Covariance wind-up in recursive least squares with forgetting

Student: My virtual metrology model predicts film thickness from furnace setpoints, and it forgets old runs so that it can follow drift. The setpoints have been constant for weeks. Why should that be a problem? Nothing is changing.

Lecturer: The absence of change is the premise of the problem. Let us fix the model first. At run k the input is a column vector x_k with n entries, and the measured thickness is

   y_k = x_k'θ + w_k,

where the prime means transpose, θ holds the unknown coefficients and w_k is measurement noise. The forgetting factor f satisfies 0 < f < 1. We start from an estimate θ_0 and a symmetric positive definite information matrix M_0. After k runs the estimate θ_k is the vector t that minimises

   J_k(t) = f^k (t − θ_0)'M_0(t − θ_0) + Σ_(i=1..k) f^(k−i) (y_i − x_i't)².

Student: That is a batch problem. Where is the recursion?

Lecturer: Set the gradient to zero. This gives M_k θ_k = b_k, with

   M_k = f^k M_0 + Σ_(i=1..k) f^(k−i) x_i x_i',
   b_k = f^k M_0 θ_0 + Σ_(i=1..k) f^(k−i) x_i y_i.

The first term of M_k is positive definite and the others are positive semidefinite, so M_k is invertible and the minimiser is unique. Splitting off the term i = k gives

   M_k = f M_(k−1) + x_k x_k',   b_k = f b_(k−1) + x_k y_k.   (1)

Now use b_(k−1) = M_(k−1) θ_(k−1) and replace f M_(k−1) by M_k − x_k x_k':

   M_k θ_k = (M_k − x_k x_k') θ_(k−1) + x_k y_k.

Multiply by P_k = M_k^(−1):

   θ_k = θ_(k−1) + K_k e_k,   K_k = P_k x_k,   e_k = y_k − x_k'θ_(k−1).   (2)

I call P_k the gain matrix, K_k the gain vector and e_k the innovation.

Student: But K_k needs the new inverse. I would like it in terms of the old one.

Lecturer: Apply (1) to the vector P_(k−1)x_k:

   M_k P_(k−1)x_k = f x_k + x_k (x_k'P_(k−1)x_k) = (f + x_k'P_(k−1)x_k) x_k.

Multiply by P_k and divide by the scalar, which is positive:

   K_k = P_(k−1)x_k / (f + x_k'P_(k−1)x_k).   (3)

The matrix itself follows in the same way. Equation (1) gives M_k P_(k−1) = f I + x_k x_k'P_(k−1), where I is the identity matrix. Multiplying by P_k from the left and solving for P_k gives

   P_k = (P_(k−1) − K_k x_k'P_(k−1)) / f.   (4)

Student: Fine. Now where do constant setpoints enter?

Lecturer: Suppose a fixed unit vector v is orthogonal to every new input: v'x_i = 0 for i = 1, …, k. Then (1) gives M_i v = f M_(i−1) v at each run, because x_i x_i'v = 0. Repeating this k times,

   M_k v = f^k M_0 v,   and so   v'M_k v = f^k m,   m = v'M_0 v > 0.   (5)

The information along v decays geometrically. If all inputs equal one constant vector c and n is at least 2, such a v exists, since the vectors orthogonal to c form a space of dimension at least n − 1.

Student: Small information along v does not immediately tell me about the inverse. M_k may have off-diagonal terms.

Lecturer: Correct, so we need an inequality. M_k has a symmetric positive definite square root S, with S² = M_k. Write 1 = v'v = (Sv)'(S^(−1)v) and apply the Cauchy–Schwarz inequality:

   1 ≤ (v'M_k v)(v'P_k v).

With (5) this becomes

   v'P_k v ≥ f^(−k)/m.   (6)

The largest eigenvalue of P_k is at least v'P_k v, because v has unit length. It therefore grows without bound as k increases. This is covariance wind-up.

Student: Then the gain goes to infinity and my estimate should already be jumping about. It isn't. It looks perfectly calm.

Lecturer: The gain matrix diverges, but the gain vector need not. Let us compute it for constant inputs x_i = c, with c nonzero. The sum in M_k is then geometric:

   M_k = f^k M_0 + g_k cc',   g_k = (1 − f^k)/(1 − f).

Put P_0 = M_0^(−1) and s = c'P_0c > 0. Then M_k P_0c = (f^k + g_k s)c, and hence

   P_k c = P_0c / (f^k + g_k s).   (7)

For k ≥ 1 this is the gain vector K_k. Since g_k ≥ 1, the denominator exceeds s, so the length of K_k stays below the length of P_0c divided by s. The matrix winds up while the vector that multiplies the innovation stays bounded.

Student: So the large part of P_k is hidden from the constant input?

Lecturer: Yes, and it is easiest to see under one more premise, which I keep from here on: v is an eigenvector of M_0, so M_0v = mv. Equation (5) then reads M_k v = f^k m v, and inverting it gives

   P_k v = p_k v,   p_k = f^(−k)/m.   (8)

During the constant period v'K_k = p_k v'c = 0. By (2), v'θ_k = v'θ_0. The estimate along v is frozen.

Student: That contradicts the name. If P_k is a covariance, a growing P_k means a noisier estimate. You have just said that the estimate along v does not move at all.

Lecturer: The contradiction disappears once we separate two quantities. P_k is the inverse of the discounted information. The sampling variance of v'θ_k describes how that number varies with the noise. Since v'θ_k = v'θ_0, the new noise contributes nothing to it, whatever p_k does. The growth of p_k states how little weight the old value will have when new evidence about v arrives.

Student: Then let it arrive. Someone changes the setpoint slightly.

Lecturer: After k constant runs, let the next input be x_(k+1) = c + εv with ε > 0. Write q_k = c'P_k c. By (8), v'P_k c = p_k v'c = 0, so the cross terms vanish:

   x_(k+1)'P_k x_(k+1) = q_k + ε²p_k,   v'P_k x_(k+1) = εp_k.

Put a_k = f + q_k. Equation (3) gives the component of the gain vector along v:

   v'K_(k+1) = εp_k / (a_k + ε²p_k).   (9)

The estimate along v moves by

   v'(θ_(k+1) − θ_k) = εp_k e_(k+1) / (a_k + ε²p_k).   (10)

Student: The denominator contains p_k as well. Doesn't it cancel the growth?

Lecturer: It caps the growth at fixed ε. First, a_k stays finite: (7) gives q_k = s/(f^k + g_k s), and f^k → 0 with g_k → 1/(1 − f) makes q_k → 1 − f. Thus a_k → 1. Dividing numerator and denominator of (9) by p_k then gives, for fixed ε,

   v'K_(k+1) → 1/ε as k → ∞.   (11)

The jump tends to e_(k+1)/ε for a given innovation. One innovation, divided by ε, is added to an estimate along v that had kept its starting value throughout the constant period.

Student: So the gain is bounded by 1/ε after all. Why speak of growth without bound?

Lecturer: Because the bound 1/ε itself grows without limit as ε shrinks. For a given k, ask which ε gives the largest gain along v. The inequality between arithmetic and geometric means gives a_k + ε²p_k ≥ 2ε√(a_k p_k), with equality when ε²p_k = a_k. Hence

   max over ε of v'K_(k+1) = ½√(p_k/a_k),   reached at ε* = √(a_k/p_k).   (12)

As a_k → 1 and p_k = f^(−k)/m, the maximum grows in proportion to f^(−k/2), while the step that produces it shrinks in proportion to f^(k/2). The longer the quiet period, the smaller the most harmful step.

Student: If the innovation is zero, nothing happens, though.

Lecturer: Right. The right side of (10) has the factors ε and e_(k+1), so a jump along v needs a component of the input along v and a nonzero innovation. Inserting the model into (2),

   e_(k+1) = w_(k+1) + x_(k+1)'(θ − θ_k).

Even if θ_k = θ, the noise remains, and the whole jump is then an error.

Student: And after the jump, is P still enormous?

Lecturer: Along v, the answer depends on ε. Take (4) for run k+1 and multiply by v' and v:

   v'P_(k+1)v = (p_k − ε²p_k²/(a_k + ε²p_k))/f = a_k p_k / (f(a_k + ε²p_k)).   (13)

This is less than a_k/(fε²), a bound that does not contain p_k. Since a_k → 1, v'P_(k+1)v at fixed ε stays bounded as k increases, while p_k does not.

Student: Show me this on a furnace.

Lecturer: Take a model furnace with one temperature setpoint. Let u be the setpoint minus its usual value, divided by 1 K, and let

   thickness = θ_a + θ_b u + noise.

The input is x = (1, u)', and θ_b is the slope in nm per kelvin. At the usual setpoint u = 0, so c = (1, 0)' and the unexcited direction is v = (0, 1)'.

For the starting information, assume 24 equally weighted runs, half at u = +2 and half at u = −2. Summing xx' over them gives a diagonal M_0 with entries 24 and 96, so v is an eigenvector with m = 96. Assume also f = 0.95.

The setpoint is then held constant for k runs and raised by 0.5 K for the next one, so ε = 0.5. Suppose that the estimate before this step is correct and that the noise in the new thickness reading is 0.6 nm. The innovation is then this noise. Equations (8) to (10) give:

   k = 0:   p_k = 0.0104,   slope error 0.00314 nm per kelvin
   k = 100:   p_k = 1.76,   slope error 0.367 nm per kelvin
   k = 200:   p_k = 297,   slope error 1.18 nm per kelvin

Student: The same step and the same noise in every row?

Lecturer: The same. Between the first row and the last, the slope error grows by a factor of 377. In the last row the gain along v is 1.97 against the ceiling 1/ε = 2.

Student: What does that do to the next prediction?

Lecturer: Suppose the next recipe asks for u = 5. The intercept also moves: by (7), P_k c = q_k c here, so its gain is q_k/(a_k + ε²p_k). Adding the intercept error to 5 times the slope error, the predicted thickness after the 200-run hold is wrong by 5.92 nm, from a reading that was wrong by 0.6 nm.

Student: Then I'll make smaller setpoint changes.

Lecturer: Check that against (12). After 200 constant runs the most harmful step is 0.0580 K. With the same noise it produces a slope error of 5.17 nm per kelvin, more than the 1.18 nm per kelvin from the step of 0.5 K.

The step ε is varied in the plot, which shows the slope error after k = 0, 100 and 200 constant runs, with M_0, f = 0.95 and the noise of 0.6 nm held fixed. From k = 100 to k = 200 the peak rises and moves to a smaller step. To the right of the peak, both of these curves approach the ceiling e_(k+1)/ε.

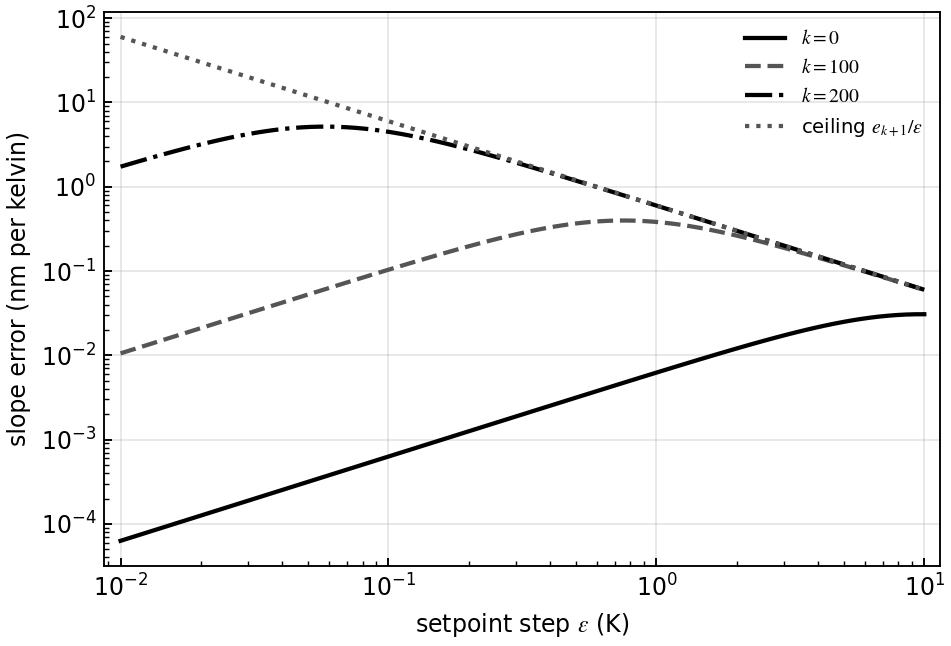

